# Condensate fluctuations in a cube: a wrong volume scaling and its repair

In the canonical ensemble below the condensation temperature, the variance of the condensate number of an ideal Bose gas in a cube of volume $V$ grows as $V^{4/3}$. The attempt in Section 2 is **wrong**: it invokes the central limit theorem and takes the variance proportional to $V$. For magnons in a model of a EuO cube, it underestimates the variance by a factor of 5.78.

## 1. Model and conventions

Take non-interacting bosons without internal states at temperature $T$, in a cube of side $L$ with periodic boundaries. The modes have wave vectors $\mathbf k=2\pi\mathbf n/L$, where $\mathbf n$ is a triple of integers of length $n$, and energies $\varepsilon=Dk^2$. For particles of mass $m$, $D=\hbar^2/2m$. Define the thermal wavelength $\lambda$, the reduced size $\ell$ and the reduced lowest excitation energy $b$:

$$\lambda=\sqrt{\frac{4\pi D}{k_BT}},\qquad \ell=\frac{L}{\lambda},\qquad b=\frac{\pi}{\ell^2}.$$

Then $x\equiv\varepsilon/k_BT=bn^2$. A prime on a sum omits $\mathbf n=0$, so the number of excited bosons is $N_{\rm ex}=\sum' N_{\mathbf n}$. The sign $\simeq$ means that the ratio of the two sides tends to one for large $\ell$.

### A gas of $N$ particles

The condensate holds $N_0=N-N_{\rm ex}$ particles, so $N_0$ and $N_{\rm ex}$ have the same variance. The zero mode has no energy. A configuration therefore has the weight $\exp(-b\sum' n^2N_{\mathbf n})$, subject to $N_{\rm ex}\le N$. Section 5 shows that this restriction drops out for a large cube below the condensation temperature. Without it, the occupations are independent geometric variables:

$$P(N_{\mathbf n}=q)=(1-e^{-x})e^{-qx},\qquad \langle N_{\mathbf n}\rangle=\frac1{e^x-1},\qquad \operatorname{var}N_{\mathbf n}=\frac1{4\sinh^2(x/2)}.\tag{1}$$

Variances of independent variables add:

$$\sigma^2\equiv\operatorname{var}N_{\rm ex}={\sum_{\mathbf n}}'\frac1{4\sinh^2(bn^2/2)}.\tag{2}$$

For the mean, replace the sum over modes by an integral over $s=n/\ell$:

$$\langle N_{\rm ex}\rangle\simeq\ell^3\int_0^\infty\frac{4\pi s^2\,ds}{e^{\pi s^2}-1}=\zeta(3/2)\,\ell^3.\tag{3}$$

Here $\zeta$ is the Riemann zeta function. The condensation temperature $T_c$ is the temperature at which the right side equals $N$, so $\ell^3=[N/\zeta(3/2)]\,(T/T_c)^{3/2}$.

### Magnons at zero field

A magnon is a quantum of a spin wave. Model a ferromagnet as $N_s$ sites of spin $S$, with $\varepsilon=Dk^2$ at all $k$, where $D$ is now the spin-wave stiffness. The model has no anisotropy, dipolar coupling or magnon interaction. The uniform mode turns the total spin without changing its length, and we leave it out of the count. Every other magnon shortens the total spin by one unit, so its length in units of $\hbar$ is

$$J=N_sS-N_{\rm ex}.$$

Magnon number is not conserved, and the model takes the occupations to follow Eq. (1) without restriction. Thus $J$ takes the place of $N_0$, and $\operatorname{var}J=\sigma^2$.

The EuO cube has $L$ = 50 nm and $T$ = 5 K, below the compiled Curie temperature of 69.3 K (arXiv:1003.2039). The compiled rock-salt lattice constant is $a$ = 5.144 Å (Söllinger 2010). Four Eu sites per cubic cell give $N_s=4(L/a)^3$ = 3.67 × 10⁶.

We assume a spin $S$ = 3.5 and a stiffness $D$ = 12 meV Å². The results that rest on these two parameters belong to the model. They give $\lambda$ = 1.87 nm, $\ell$ = 26.7 and $b$ = 0.00440. The leading-order mean, Eq. (3), is 4.99 × 10⁴ magnons, or 0.388% of $N_sS$.

## 2. The wrong attempt

The plan is to sum the modes of a small reference cube and scale the result to the full size.

**Step 1.** For a reference cube of side $L_0$ = 10 nm with the same $D$ and $T$, direct summation of Eq. (2) gives $\sigma_0^2$ = 1145.

**Step 2.** $N_{\rm ex}$ is a sum of independent occupations. The number of modes with $\varepsilon<k_BT$ is asymptotically $(4\pi/3)\,b^{-3/2}$, which is proportional to $V$. For the full cube this count is 1.44 × 10⁴.

**Step 3 (wrong).** With so many independent terms, the central limit theorem makes $N_{\rm ex}$ Gaussian, with a variance proportional to the number of modes and hence to $V$.

**Step 4 (wrong as a consequence).** Scale by the ratio of the volumes:

$$\sigma_{\rm wrong}^2=\sigma_0^2\left(\frac{L}{L_0}\right)^3.\tag{4}$$

The wrong answer is a symmetric Gaussian distribution of $J$ with variance 1.43 × 10⁵ and standard deviation 378.

## 3. The symptom

**A part exceeds the whole.** Every term of Eq. (2) is positive, so any subset of the terms is a lower bound on $\sigma^2$. The six modes with $n=1$ contribute $6/[4\sinh^2(b/2)]$ = 3.10 × 10⁵. This is 2.17 times the variance that Eq. (4) claims for all the modes together.

**The answer depends on the reference cube.** If the variance were proportional to $V$, every reference cube would give the same variance per volume. Direct summation gives 0.461 nm⁻³ for a side of 5 nm and 1.14 nm⁻³ for a side of 10 nm. Doubling the side more than doubles the supposed constant.

## 4. The faulty line

Step 3 is at fault. The occupations are independent and the count in Step 2 is right, but neither conclusion of Step 3 follows from these facts.

Consider first the proportionality to $V$. The replacement that gave Eq. (3) turns Eq. (2) into

$$\ell^3\int_0^\infty\frac{\pi s^2\,ds}{\sinh^2(\pi s^2/2)}.$$

At small $s$ the integrand behaves as $4/(\pi s^2)$, so the integral diverges and supplies no finite variance per volume. The integrand of the mean tends to a finite constant at the same end. The mean is therefore extensive, while the variance is controlled by the lowest modes, at $s$ of order $1/\ell$.

Consider next the Gaussian shape. The central limit theorem for independent terms of unequal size holds under Lindeberg's condition. That condition requires the largest share of any one term in the total variance to tend to zero. Step 3 did not check it. By Eq. (1), a mode with $n=1$ has a variance $\simeq1/b^2=\ell^4/\pi^2$, which by itself grows faster than $V$. The mended derivation shows that its share stays finite.

## 5. The mended derivation

### Keep the sum discrete

Since $\sinh y\ge y$ for $y\ge0$, each term of $b^2\sigma^2$ is at most $n^{-4}$, and it tends to $n^{-4}$ as $b\to0$. The sum of these bounds converges, because its tail behaves as $\int4\pi n^2\,dn/n^4$. By dominated convergence the limit can be taken term by term:

$$b^2\sigma^2\to A_2,\qquad A_r\equiv{\sum_{\mathbf n}}'\frac1{n^{2r}}\quad(r=2,3,\dots).\tag{5}$$

To evaluate these lattice sums, define $\vartheta(u)=\sum_{q=-\infty}^{\infty}e^{-\pi uq^2}$, so that $\sum' e^{-\pi un^2}=\vartheta(u)^3-1$. Integration term by term gives

$$A_r=\frac{\pi^r}{(r-1)!}\int_0^\infty u^{r-1}\left[\vartheta(u)^3-1\right]du.\tag{6}$$

Poisson's summation formula, $\vartheta(u)=u^{-1/2}\vartheta(1/u)$, maps the interval $u<1$ onto $u>1$:

$$A_r=\frac{\pi^r}{(r-1)!}\left\{\frac1{r-3/2}-\frac1r+\int_1^\infty\left(u^{r-1}+u^{1/2-r}\right)\left[\vartheta(u)^3-1\right]du\right\}.$$

Numerical integration gives $A_2$ = 16.53 and $A_3$ = 8.402. With $C=A_2/\pi^2$ = 1.675, Eq. (5) becomes

$$\boxed{\operatorname{var}N_0\simeq A_2\left(\frac{L^2}{\pi\lambda^2}\right)^2=C\left(\frac L\lambda\right)^4=C\left(\frac N{\zeta(3/2)}\right)^{4/3}\left(\frac T{T_c}\right)^2}\tag{7}$$

At fixed temperature the variance grows as $L^4=V^{4/3}$. The last form applies to the particle gas at fixed density and $T<T_c$. The forms in $L/\lambda$ also give $\operatorname{var}J$ for the magnons.

In this limit each mode with $n=1$ keeps the share $1/A_2$ = 6.05% of the variance, and the six together keep 36.3%. Lindeberg's condition fails however large the cube is.

### Remove the restriction on the particle number

The cumulant generating function of one mode follows from Eq. (1):

$$K(t)=\ln\langle e^{tN_{\mathbf n}}\rangle=\ln\frac{1-e^{-x}}{1-e^{t-x}}=\sum_{j=1}^\infty\frac{e^{-jx}}{j}\left(e^{jt}-1\right),\qquad t<x.\tag{8}$$

Its $r$-th derivative at $t=0$ is the cumulant $\kappa_r$. The second cumulant is the variance and the third is the third central moment.

Put $X=b\,(N_{\rm ex}-\langle N_{\rm ex}\rangle)$. For $0\le t\le b/2$ we have $K''(t)\le(x-t)^{-2}\le4/x^2$. Taylor's theorem at $t=b/2$ then bounds the contribution of each mode to $\ln\langle e^{X/2}\rangle$ by $1/(2n^4)$. Summing over the modes and applying Markov's inequality gives

$$P(X>y)\le e^{(A_2-y)/2}.$$

The restriction $N_{\rm ex}\le N$ cuts the distribution at $y=b\,(N-\langle N_{\rm ex}\rangle)$. At fixed density and $T<T_c$, this value grows in proportion to $L$. The weight of the removed tail falls exponentially with $L$, so the restriction changes no limiting moment of $X$, and Eq. (7) holds in the canonical ensemble.

### Find the limit law

As $b\to0$, Eq. (1) gives $P(bn^2N_{\mathbf n}>y)\to e^{-y}$. Each scaled occupation thus becomes an exponential variable $E_{\mathbf n}$ of unit mean, independent of the others, and in distribution

$$X\to{\sum_{\mathbf n}}'\frac{E_{\mathbf n}-1}{n^2}.$$

The series converges in mean square because $A_2$ is finite. A unit exponential has the cumulants $(r-1)!$, so for $r\ge2$ the limit law has the cumulants $(r-1)!\,A_r$. Its skewness $\kappa_3/\kappa_2^{3/2}$ is $2A_3/A_2^{3/2}$ = 0.250.

A Gaussian has zero skewness, so the limit law is not Gaussian. Since $N_{\rm ex}$ enters $N_0$ and $J$ with a minus sign, both are skewed toward low values.

### Correct for finite size

Differentiating Eq. (8) and summing over the modes gives

$$\kappa_r(N_{\rm ex})=\sum_{j=1}^\infty j^{r-1}\left[\vartheta(j/\ell^2)^3-1\right].\tag{9}$$

For $r=2$ this is Eq. (2) rearranged. For $r\ge2$ it is $\ell^{2r}$ times a Riemann sum, of step $h=\ell^{-2}$, for the integral in Eq. (6). By Poisson's formula, that integrand equals $u^{r-5/2}-u^{r-1}$ at small $u$, up to exponentially small terms.

The generalised Euler–Maclaurin formula applies to a smooth, rapidly decaying integrand with such powers at the origin. Each power $u^\alpha$ adds $\zeta(-\alpha)h^{\alpha+1}$ to the integral, with $\zeta$ analytically continued. Hence

$$\kappa_r(N_{\rm ex})=(r-1)!\,A_r\left(\frac{\ell^2}{\pi}\right)^r+\zeta(5/2-r)\,\ell^3-\zeta(1-r),\tag{10}$$

with a remainder that falls faster than any power of $1/\ell$. In particular,

$$\sigma^2=C\ell^4+\zeta(1/2)\,\ell^3+\frac1{12}.\tag{11}$$

Since $\zeta(1/2)$ = −1.460, the term proportional to $V$ is a negative correction to the leading term. For the reference cube of Step 1, Eq. (11) agrees with direct summation to one part in a million.

### Change the boundaries

Replace the periodic boundaries by free surfaces, on which the normal derivative of each mode vanishes. The modes are then products of cosines with $\mathbf k=\pi\mathbf n/L$ and non-negative integers $n_i$, so $x=bn^2/4$. The argument that led to Eq. (5) gives

$$\sigma^2\simeq C_{\rm free}\,\ell^4,\qquad C_{\rm free}=\frac{16}{\pi^2}{\sum_{n_i\ge0}}'\frac1{n^4}.$$

This sum follows from Eq. (6) with $\vartheta$ replaced by $(1+\vartheta)/2$. The result is $C_{\rm free}$ = 8.33, which is 4.97 times the periodic value. The exponent $4/3$ is unchanged, but the prefactor depends on the boundaries even as $L\to\infty$.

## 6. The size of the error

The table compares Eq. (4) with Eqs. (10) and (11) for the periodic EuO model cube of side 50 nm at 5 K and zero field.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Variance of $J$ | 1.43 × 10⁵ | 8.27 × 10⁵ |
| Standard deviation of $J$ | 378 | 909 |
| Standard deviation divided by $N_sS$ | 2.94 × 10⁻⁵ | 7.07 × 10⁻⁵ |
| Skewness of $J$ | 0 | −0.263 |

The mended variance exceeds the six-mode bound of Section 3, as it must. The leading term, Eq. (7), gives 8.55 × 10⁵, which is 3.37% above the value from Eq. (11). With free surfaces, the leading-order standard deviation rises from 925 to 2060.

With $\ell_0=L_0/\lambda$ and the constant $1/12$ dropped, the error factor of the attempt is

$$\frac{\sigma^2}{\sigma_{\rm wrong}^2}=\frac{C\ell+\zeta(1/2)}{C\ell_0+\zeta(1/2)}.$$

It grows linearly with $L$ for a fixed reference cube, so a larger cube makes the error worse. For the present cube the attempt is too low by a factor of 5.78 in the variance and 2.40 in the standard deviation. A tolerance band drawn at three of the attempt's standard deviations on either side of the mean extends to 1.25 of the model's true standard deviations.

The variance per volume, $\sigma^2/V$, is plotted against the side $L$ for periodic cubes with $T$ = 5 K and $D$ = 12 meV Å². Equation (11) passes through the two direct sums of Section 3 and rises linearly, just below the leading term, while the attempt stays at the value for the reference cube of side 10 nm. Beyond a side of about 23 nm, the six modes with $n=1$ alone exceed what the attempt claims for all the modes.

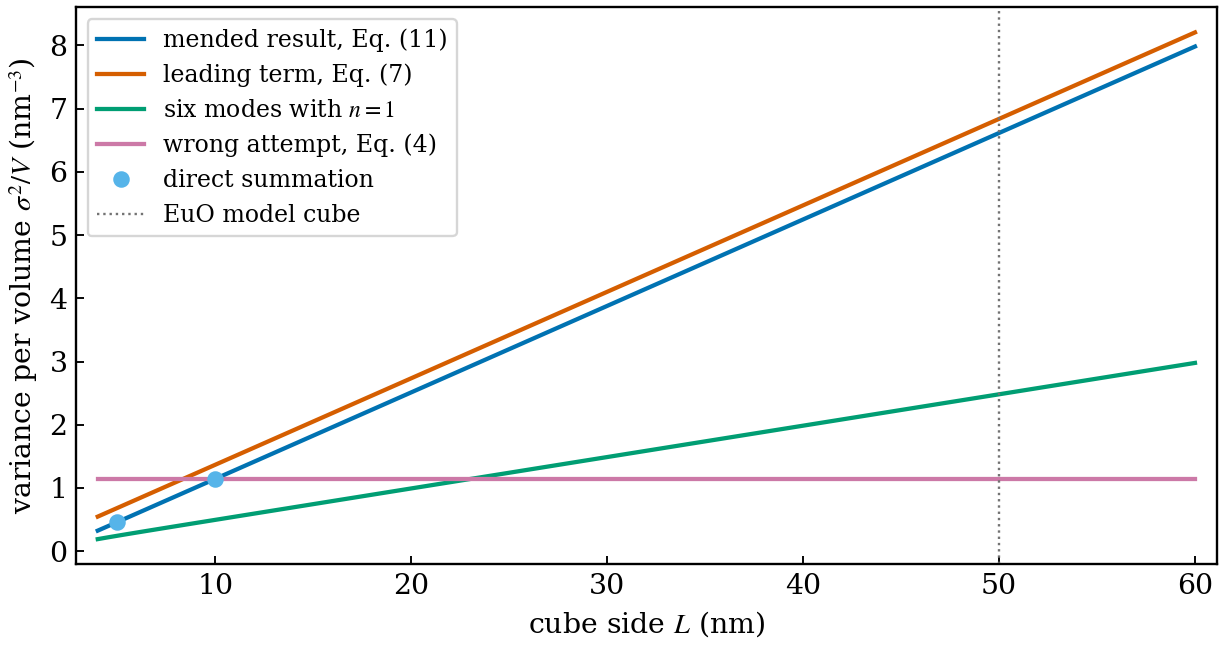

